## Equilibrium segregation of antimony between silicon and steam-grown oxide: limits and scaling

### Premises and the dilute law

Let $C_{\rm Si}$ and $C_{\rm ox}$ be the antimony concentrations on the two sides of an oxide interface, and define the segregation coefficient as

$$m=\frac{C_{\rm Si}}{C_{\rm ox}} .$$

The interface moves as steam oxidises the silicon. Transfer across it is taken to be fast enough for local equilibrium, so the chemical potential of antimony is equal on both sides. Temperature, pressure and oxide composition are fixed, and antimony exchanges no other species with the steam when it crosses.

In silicon, antimony is a fully ionised donor and the sole dopant, on a small fraction of the site density $N_{\rm Si}$. In the oxide it is neutral, on sites of density $N_{\rm ox}$ that hold at most one atom each. The standard free energies per dopant atom are $g_{\rm Si}$ and $g_{\rm ox}$. They exclude the entropy of arranging atoms over sites, and $g_{\rm Si}$ includes the donated electron at the Fermi level of intrinsic silicon.

For dilute antimony in both phases, with an electron density close to the intrinsic density $n_i$,

$$\mu_{\rm Si}=g_{\rm Si}+kT\ln\frac{C_{\rm Si}}{N_{\rm Si}},\qquad
\mu_{\rm ox}=g_{\rm ox}+kT\ln\frac{C_{\rm ox}}{N_{\rm ox}} .$$

Setting $\mu_{\rm Si}=\mu_{\rm ox}$ gives the dilute coefficient

$$m_0=\frac{N_{\rm Si}}{N_{\rm ox}}\exp\!\left(\frac{\Delta g}{kT}\right),\qquad \Delta g=g_{\rm ox}-g_{\rm Si}.$$

A positive $\Delta g$ favours silicon and raises $m_0$.

### Dimensional analysis

A common shift of the energy zero changes neither phase's preference, so the free energies enter through $\Delta g$. The quantities $C_{\rm Si},C_{\rm ox},N_{\rm Si},N_{\rm ox},n_i,\Delta g,kT$ carry two independent dimensions, number density and energy. Seven quantities therefore form five independent groups:

$$m,\quad r=\frac{N_{\rm Si}}{N_{\rm ox}},\quad \gamma=\frac{\Delta g}{kT},\quad c=\frac{C_{\rm Si}}{n_i},\quad \frac{n_i}{N_{\rm ox}} .$$

Equilibrium reduces this further. Local neutrality in silicon and $np=n_i^2$ for non-degenerate carriers fix the scaled electron density $q=n/n_i$:

$$q-\frac1q=c,\qquad q=\frac c2+\sqrt{1+\frac{c^2}{4}} .$$

The Fermi level lies $kT\ln q$ above its intrinsic position, and this energy is added to $\mu_{\rm Si}$. In the oxide, counting the arrangements of atoms over sites replaces $C_{\rm ox}/N_{\rm ox}$ by $C_{\rm ox}/(N_{\rm ox}-C_{\rm ox})$. Equality of the chemical potentials becomes

$$\frac{C_{\rm ox}}{N_{\rm ox}-C_{\rm ox}}=\frac{C_{\rm Si}}{N_{\rm Si}}\,q\,e^{-\gamma}=\beta c q,
\qquad \beta=\frac{n_i}{m_0N_{\rm ox}}=\frac{n_i}{N_{\rm Si}}e^{-\gamma}.$$

Solving for $C_{\rm ox}$ and dividing it into $C_{\rm Si}$ gives

$$\boxed{\frac{m}{m_0}=\frac1q+\beta c}\qquad\text{or}\qquad m=\frac{m_0}{q}+\frac{C_{\rm Si}}{N_{\rm ox}} .$$

The ratio $m/m_0$ thus depends on two groups, $c$ and $\beta$. The first term describes the electron's free energy, the second the filling of oxide sites.

### Regimes of site ratio and free energy

At fixed $\gamma$, $m_0$ is proportional to $r$. At fixed $r$,

$$m_0=r\left(1+\gamma+\cdots\right)\quad(|\gamma|\ll1),$$

while $m_0\to\infty$ for $\gamma\to+\infty$ and $m_0\to0$ for $\gamma\to-\infty$. The site ratio and the energy factor have equal logarithmic weight at $|\gamma|=|\ln r|$. They cancel, giving $m_0=1$, at

$$\Delta g=-kT\ln r .$$

### Regimes of concentration

**Low concentration.** Expanding $1/q=\sqrt{1+c^2/4}-c/2$ for $c\ll1$ gives

$$\frac{m}{m_0}=1-\left(\frac12-\beta\right)c+\frac{c^2}{8}+\cdots .$$

For $\beta<1/2$ the electron term dominates the linear correction, and $m$ first falls with doping. For $\beta>1/2$ site filling dominates, and $m$ rises.

**High concentration.** For $c\gg1$,

$$\frac{m}{m_0}=\beta c+\frac1c-\frac1{c^3}+\cdots .$$

When $\beta c^2\ll1$ this reduces to $m\simeq m_0n_i/C_{\rm Si}$, so $C_{\rm ox}\propto C_{\rm Si}^2$. When $\beta c^2\gg1$ it gives $m\simeq C_{\rm Si}/N_{\rm ox}$, which means that the oxide sites are full.

**Crossovers.** The asymptotes $1$ and $1/c$ meet at $C_{\rm Si}=n_i$. The asymptotes $1/c$ and $\beta c$ meet at $c=\beta^{-1/2}$. For $\beta<1/2$ there is a minimum between falling and rising $m$. With $c=q-1/q$,

$$\frac{m}{m_0}=\frac{1-\beta}{q}+\beta q,$$

whose derivative with respect to $q$ vanishes at $q_*=\sqrt{(1-\beta)/\beta}$. Hence

$$c_*=\frac{1-2\beta}{\sqrt{\beta(1-\beta)}},\qquad m_*=2m_0\sqrt{\beta(1-\beta)} .$$

If $m_0>1$ and site filling is omitted, the two phases hold equal concentrations when $q=m_0$, that is, at

$$C_1=n_i\left(m_0-\frac1{m_0}\right).$$

**Onset of degeneracy.** Let $N_c$ be the effective density of states of a parabolic conduction band and $u=n/N_c$. With $\eta$ the Fermi level above the band edge in units of $kT$, the Fermi integral begins as $u=e^\eta-e^{2\eta}/\sqrt8+\cdots$. Its inversion is

$$\eta=\ln u+\frac{u}{\sqrt8}+\cdots .$$

Measured from the intrinsic Fermi level, the added energy multiplies the electron term $m_0/q$, at given $n$, by

$$D=\exp\!\left[-\frac{n-n_i}{\sqrt8\,N_c}\right].$$

The non-degenerate formulas therefore require $n\ll N_c$.

### Regimes of temperature

At constant pressure the Gibbs–Helmholtz relation gives $\partial(g/T)/\partial(1/T)=h$. With constant site densities,

$$\frac{d\ln m_0}{d(1/T)}=\frac{\Delta h}{k},\qquad \Delta h=h_{\rm ox}-h_{\rm Si}.$$

If $\Delta h$ and $\Delta s=s_{\rm ox}-s_{\rm Si}$ are constant, then $m_0=m_\infty e^{\Delta h/kT}$ with $m_\infty=r e^{-\Delta s/k}$. For $|\Delta h|\ll kT$, $m_0\simeq m_\infty(1+\Delta h/kT)$. For $|\Delta h|\gg kT$ the exponential controls the variation. The change of regime lies at $kT=|\Delta h|$, and $m_0=1$ at $T=-\Delta h/(k\ln m_\infty)$ if this expression is positive.

**Heat capacity.** A constant difference $\Delta c_p$ between oxide and silicon makes $\Delta h(T)=\Delta h(T_0)+\Delta c_p(T-T_0)$. It adds to $\ln[m_0(T)/m_0(T_0)]$ the term

$$\frac{\Delta c_p}{k}\left(1-\frac{T_0}{T}+\ln\frac{T_0}{T}\right)
\simeq-\frac{\Delta c_p}{2k}\left(\frac{T_0}{T}-1\right)^2 ,$$

where the last form holds near $T_0$. The slope changes sign at $T=T_0-\Delta h(T_0)/\Delta c_p$, if that temperature is positive.

**Thermal expansion.** If each phase keeps its number of sites and expands isotropically with linear coefficient $\alpha$, then $d\ln N/dT=-3\alpha$. The slope gains $3T^2(\alpha_{\rm Si}-\alpha_{\rm ox})$, equivalent to an added enthalpy $3kT^2(\alpha_{\rm Si}-\alpha_{\rm ox})$.

**Doped silicon.** Take $n_i=N_b\exp(-E_g/2kT)$, with $N_b\propto T^{3/2}$ and a linear gap $E_g=E_0-bT$. At fixed $C_{\rm Si}$, with site filling omitted,

$$k\frac{d\ln m}{d(1/T)}=\Delta h-\chi A,\qquad
\chi=\frac{c}{\sqrt{c^2+4}},\qquad A=\frac{E_0}{2}+\frac{3kT}{2}.$$

For $c\ll1$ the correction is $-Ac/2$. For $c\gg1$ the apparent enthalpy tends to $\Delta h-A$. If $0<\Delta h<A$, its sign changes at

$$C_h=\frac{2n_i\Delta h}{\sqrt{A^2-\Delta h^2}} .$$

### Numbers for antimony at the furnace temperature

The model uses the following parameters at 1000 °C.

| Quantity | Value | Status |
|---|---:|---|
| $N_{\rm Si}$ | 5 × 10²² cm⁻³ | assumed |
| $N_{\rm ox}$ | 2 × 10²² cm⁻³ | assumed |
| $\Delta g$ | 0.15 eV | assumed |
| $\Delta h$, constant | 0.5 eV | assumed |
| $N_b=N_c$ | 2 × 10²⁰ cm⁻³ | assumed |
| $b$ | 0.400 meV/K | assumed |
| $E_g$ at 300 K | 1.12 eV | compiled value, Wing 2021 |

The linear gap law is assumed to extend from 300 K to the furnace temperature. All results below belong to this model.

The thermal energy is $kT=$ 0.110 eV, so $\gamma=$ 1.37 and $m_0=$ 9.81. The point $m_0=1$ would require $\Delta g=$ −0.101 eV. The intrinsic density is $n_i=$ 7.16 × 10¹⁸ cm⁻³, which marks the first concentration crossover, and $\beta=$ 3.65 × 10⁻⁵. The condition $\beta=1/2$ would require $\Delta g=$ −0.895 eV at the same $n_i$.

| $C_{\rm Si}$ (cm⁻³) | $m$ | $C_{\rm ox}$ (cm⁻³) | Apparent enthalpy (eV) |
|---:|---:|---:|---:|
| 10¹⁸ | 9.15 | 1.09 × 10¹⁷ | 0.445 |
| 10¹⁹ | 5.11 | 1.96 × 10¹⁸ | 0.0507 |
| 3 × 10¹⁹ | 2.22 | 1.35 × 10¹⁹ | −0.208 |

The table uses non-degenerate carriers; its enthalpy column also omits site filling. In the last row the degeneracy factor is $D=$ 0.958. The apparent enthalpy changes sign at $C_h=$ 1.18 × 10¹⁹ cm⁻³: below this concentration heating lowers $m$, and above it heating raises $m$.

Equal concentrations in the two phases are predicted at $C_1=$ 6.95 × 10¹⁹ cm⁻³. There $D=$ 0.895, while site filling adds 0.00347 to $m$. The combined correction puts $m$ below one at this point, so the corrected crossing lies at a lower concentration.

At $C_{\rm Si}=n_i$, where the dilute limit $m_0$ meets the electron limit $m_0n_i/C_{\rm Si}$, the full coefficient lies below both, at 0.618 $m_0$. The curves show $m$ and these two limits against the antimony concentration in silicon at 1000 °C, with $\Delta g=$ 0.15 eV. The full curve includes site filling but takes the carriers as non-degenerate, so it crosses $m=1$ close to $C_1$, without the correction $D$.

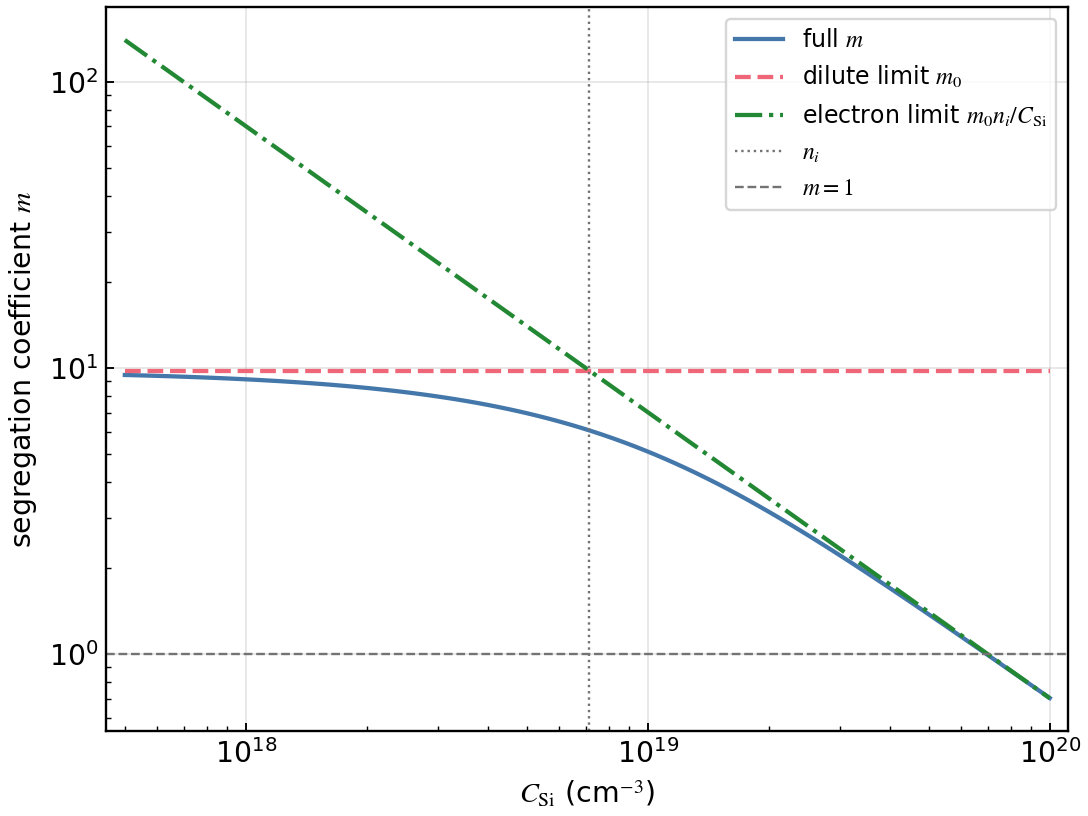

The formal minimum of $m$ lies at $C_{\rm Si}=$ 1.18 × 10²¹ cm⁻³. Its electron density exceeds $N_c$, which violates the non-degenerate premise, so the minimum is not a prediction for these parameters.

For dilute antimony $\Delta h/kT=$ 4.56, and heating by 100 K lowers $m_0$ to 7.04. To estimate the expansion term, the compiled silicon coefficient 2.6 ppm/K at 293 K (Kaye and Laby Online) is assumed to hold at the furnace temperature, together with an assumed oxide coefficient of 0.5 ppm/K. The equivalent enthalpy is 0.880 meV, less than a hundredth of $\Delta h$.